# Why does a flame in a narrow pore stop at $\mathrm{Pe}=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}$?

## Question

A sintered-metal disc separates a hydrogen–oxygen–nitrogen mixture from the rest of an exhaust line. I treat one pore as a straight round tube of diameter $d$ with a cold wall. For the reduced flame speed $s=S/S_L$ I have the relation

$$s^2\ln s^2=-\frac{8\,\mathrm{Nu}\,\mathrm{Ze}}{\mathrm{Pe}^2},\qquad \mathrm{Pe}=\frac{S_L d}{\alpha},$$

with propagation ending at $\mathrm{Pe}=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}$ and $s=e^{-1/2}$. Is there a model small enough to solve by hand in which this holds exactly? Where does the 8 come from, and what does the relation say about pores of 0.1 mm and 0.6 mm?

## Answer

Yes. Two exponentials, joined at a thin reaction sheet, are enough. With a suitable law for the sheet, the relation holds at every positive $\mathrm{Ze}$. For a whole class of other sheet laws, Arrhenius included, it is the limit of large $\mathrm{Ze}$.

### 1. The model

The flame is steady and planar, and I work in its frame. Unburnt gas enters from $x<0$ at temperature $T_0$. The wall is also at $T_0$. The premises are:

- $T$ is the average over the cross-section. The conductivity $\lambda$, the heat capacity $c_p$ and the Nusselt number $\mathrm{Nu}$ are constant.
- The wall takes the heat flux $(\mathrm{Nu}\,\lambda/d)(T-T_0)$. A round tube has wall area $4/d$ per unit volume, so the loss per volume is $4\,\mathrm{Nu}\,\lambda(T-T_0)/d^2$.
- All the heat is released in a sheet at $x=0$. Without wall loss it would raise the gas to the adiabatic temperature $T_b$.
- $S$ is the flame speed relative to the unburnt gas, $S_L$ is its value without wall loss, and $\alpha=\lambda/(\rho_0c_p)$ uses the unburnt density $\rho_0$.

The mass flux $\rho_0S$ is the same at every $x$, so thermal expansion does not enter the heat equation separately. Define

$$\theta=\frac{T-T_0}{T_b-T_0},\qquad \xi=\frac{S_Lx}{\alpha},\qquad \kappa=\frac{4\,\mathrm{Nu}}{\mathrm{Pe}^2}.$$

The heat balance becomes

$$s\,\theta'=\theta''-\kappa\theta+s\,\delta(\xi),\qquad \theta(\pm\infty)=0.$$

### 2. Two modes give the sheet temperature

Away from the sheet, $\theta\propto e^{r\xi}$ with $r^2-sr-\kappa=0$, so

$$r_\pm=\frac{s\pm\sqrt{s^2+4\kappa}}{2}.$$

The solution that vanishes at both ends is $\theta_fe^{r_+\xi}$ upstream and $\theta_fe^{r_-\xi}$ downstream. The delta source makes the slope jump by $-s$. Hence $\theta_f(r_+-r_-)=s$, and

$$\boxed{\theta_f=\frac{s}{\sqrt{s^2+4\kappa}}}\qquad\Longleftrightarrow\qquad \theta_f^{-2}-1=\frac{4\kappa}{s^2}.$$

This also explains the 8. The preheat zone loses $\kappa\theta_f/r_+$ to the wall. The sheet loses $-r_-\theta_f$ by conduction into the cooling burnt gas. Since $r_+r_-=-\kappa$, these two losses are equal. The 4 in $\kappa$ comes from the geometry of the tube, and the two equal losses double it.

### 3. A sheet law that closes the model

The reaction needs a rule that ties speed to sheet temperature. I define the Zel'dovich number by its slope at the adiabatic point:

$$\mathrm{Ze}=\left.\frac{d\ln s^2}{d\theta_f}\right|_{\theta_f=1}.$$

If $S^2\propto e^{-E/(RT_f)}$, with $T_f$ the sheet temperature, this gives $\mathrm{Ze}=E(T_b-T_0)/(RT_b^2)$.

For the minimal model I take as a premise

$$s^2=\exp\!\left[-\frac{\mathrm{Ze}}{2}\left(\theta_f^{-2}-1\right)\right].$$

Its slope at $\theta_f=1$ is $\mathrm{Ze}$, as required. Inserting the sheet temperature gives, without expansion,

$$s^2=\exp\!\left(-\frac{2\kappa\,\mathrm{Ze}}{s^2}\right)
\quad\Longrightarrow\quad
s^2\ln s^2=-2\kappa\,\mathrm{Ze}=-\frac{8\,\mathrm{Nu}\,\mathrm{Ze}}{\mathrm{Pe}^2}.$$

### 4. Where propagation ends

Write $y=s^2$ and $q=8\,\mathrm{Nu}\,\mathrm{Ze}/\mathrm{Pe}^2$, so that $y\ln y=-q$. The derivative of $y\ln y$ is $1+\ln y$. On $0<y<1$ the function therefore falls from 0 to $-1/e$ at $y=1/e$ and then rises back to 0. For $y\ge1$ it is not negative. This leaves three cases:

- $0<q<1/e$: two steady speeds.
- $q=1/e$: one steady speed, $s=e^{-1/2}$.
- $q>1/e$: no steady flame.

The middle case is the quenching point:

$$\boxed{\mathrm{Pe}_q=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}},\qquad s_q=e^{-1/2}}$$

The two speeds have the closed form $s=\exp[W(-q)/2]$, where $W$ is the Lambert function. The branch $W_0$ gives the fast flame and $W_{-1}$ the slow one. The fast one tends to $s=1$ as $q\to0$.

At quenching $\theta_f=(1+2/\mathrm{Ze})^{-1/2}$. A modest drop in sheet temperature is thus multiplied by $\mathrm{Ze}$ in the exponent.

### 5. Numbers for the two pores

I use a model mixture with assumed values $S_L=$ 2 m/s, $\alpha=$ 0.3 cm²/s, $\mathrm{Nu}=$ 4 and $\mathrm{Ze}=$ 10. The results belong to this model, not to a particular gas composition or disc.

The quenching Peclet number is 29.5, and the corresponding diameter is

$$d_q=\frac{\alpha\,\mathrm{Pe}_q}{S_L},$$

which equals 0.442 mm. At that point $s_q=$ 0.607 and $\theta_f=$ 0.913.

| Pore diameter | $\mathrm{Pe}$ | $q$ | Fast $s$ | Slow $s$ |
|---|---:|---:|---:|---:|
| 0.1 mm | 6.67 | 7.20 | none | none |
| 0.6 mm | 40 | 0.200 | 0.878 | 0.280 |

The threshold for $q$ is $1/e=$ 0.368. The narrow pore lies above it and carries no steady flame. The wide pore lies below it and does.

The wide pore, at 0.6 mm, meets the curve of steady flames at two speeds, whereas the narrow one, at 0.1 mm, is smaller than the least diameter on the curve, $d_q=$ 0.442 mm. The curve gives the pore diameter at which a flame of reduced speed $s$ is steady, with $S_L=$ 2 m/s, $\alpha=$ 0.3 cm²/s, $\mathrm{Nu}=$ 4 and $\mathrm{Ze}=$ 10 held fixed. To the right of its minimum lie the fast flames, to the left the slow ones.

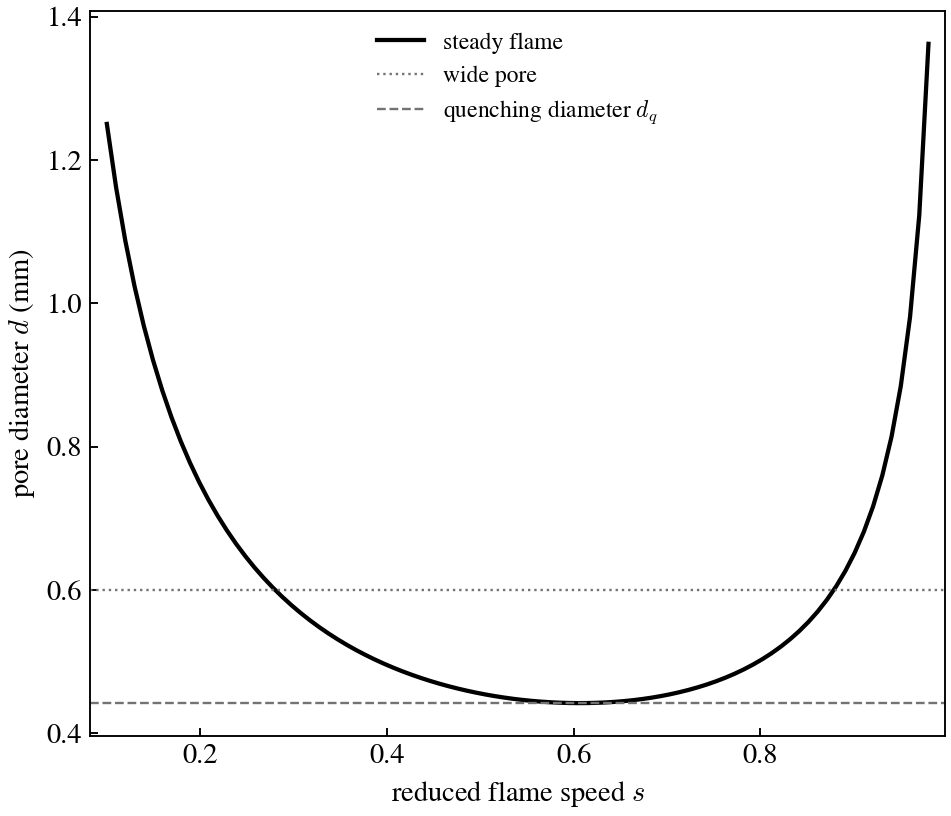

The fast flame in the wide pore can be followed through the model step by step. Here $\kappa=$ 0.0100, which gives $\theta_f=$ 0.975. Put into the sheet law, this temperature returns the same speed, $s=$ 0.878.

The relation can also be read at fixed diameter. With $\alpha$, $\mathrm{Nu}$ and $\mathrm{Ze}$ unchanged, the 0.1 mm pore has no steady flame as long as $S_L$ is below 8.85 m/s. Since $d_q\propto1/S_L$, a mixture that burns twice as fast needs a pore half as wide.

### 6. Comparison with the general statement

Now replace the special sheet law by

$$s^2=e^{-\mathrm{Ze}\,G(\theta_f)},\qquad G=u+g\,u^2+O(u^3),\qquad u=1-\theta_f,$$

where $G$ is smooth near $u=0$ and does not depend on $\mathrm{Ze}$. The heat equation is unchanged, so

$$\kappa=\frac{s^2}{4}\left(\theta_f^{-2}-1\right).$$

Set $u=X/\mathrm{Ze}$ and keep $X$ fixed while $\mathrm{Ze}\to\infty$. Then $s^2\to e^{-X}$ and $\theta_f^{-2}-1=2X/\mathrm{Ze}+O(\mathrm{Ze}^{-2})$, so

$$2\kappa\,\mathrm{Ze}\to Xe^{-X}=-s^2\ln s^2 .$$

This is the general statement: the same speed relation, reached as a limit at fixed $\kappa\,\mathrm{Ze}$. The right side peaks at $X=1$, which again gives $s=e^{-1/2}$.

The next order shows how the choice of law matters:

$$\ln(2\kappa\,\mathrm{Ze})=\ln X-X+\frac{1}{\mathrm{Ze}}\left(\frac{3X}{2}-gX^2\right)+O(\mathrm{Ze}^{-2}).$$

The leading part is stationary at $X=1$, so the shift of the maximum enters at order $\mathrm{Ze}^{-2}$. With $\mathrm{Pe}=\sqrt{4\,\mathrm{Nu}/\kappa}$,

$$\mathrm{Pe}_{\text{end}}=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}\left[1-\frac{3-2g}{4\,\mathrm{Ze}}+O(\mathrm{Ze}^{-2})\right].$$

Three laws illustrate this:

- **Minimal law:** $g=3/2$. The first correction vanishes, in agreement with the exact result of section 4.
- **Arrhenius law:** $G=u/(1-\gamma u)$ with $\gamma=(T_b-T_0)/T_b$, so $g=\gamma$. For an assumed $\gamma=$ 0.8 and $\mathrm{Ze}=$ 10, the bracket to first order is 0.965.
- **Exponential law:** $G=u$, so $g=0$. Its end point can be found in closed form.

For the exponential law, setting $d\ln\kappa/d\theta_f=0$ gives $\theta_f(1-\theta_f^2)=2/\mathrm{Ze}$. For $\mathrm{Ze}>3\sqrt3$ the larger root in $0<\theta_f<1$ is

$$\theta_f=\frac{2}{\sqrt3}\cos\!\left[\frac13\arccos\!\left(-\frac{3\sqrt3}{\mathrm{Ze}}\right)\right].$$

As $\theta_f$ falls from 1 to this root, $\kappa$ rises from 0 to a local maximum. The branch that starts at the adiabatic flame ends there. This law also has a separate cold branch at small $\theta_f$, because it keeps $s^2=e^{-\mathrm{Ze}}$ even at $\theta_f=0$. "End" in the table refers to the branch from the adiabatic flame.

| Assumed $\mathrm{Ze}$ | $\mathrm{Pe}_{\text{end}}/\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}$, minimal law | Same ratio, exponential law | First-order formula, $g=0$ | $s$ at end, exponential law |
|---:|---:|---:|---:|---:|
| 10 | 1 | 0.9157 | 0.9250 | 0.546 |
| 20 | 1 | 0.9605 | 0.9625 | 0.581 |
| 40 | 1 | 0.9808 | 0.9812 | 0.594 |

The exponential-law ratio climbs towards 1 as $\mathrm{Ze}$ grows, and its end speed climbs towards $e^{-1/2}$. The minimal model has both limiting values already at finite $\mathrm{Ze}$.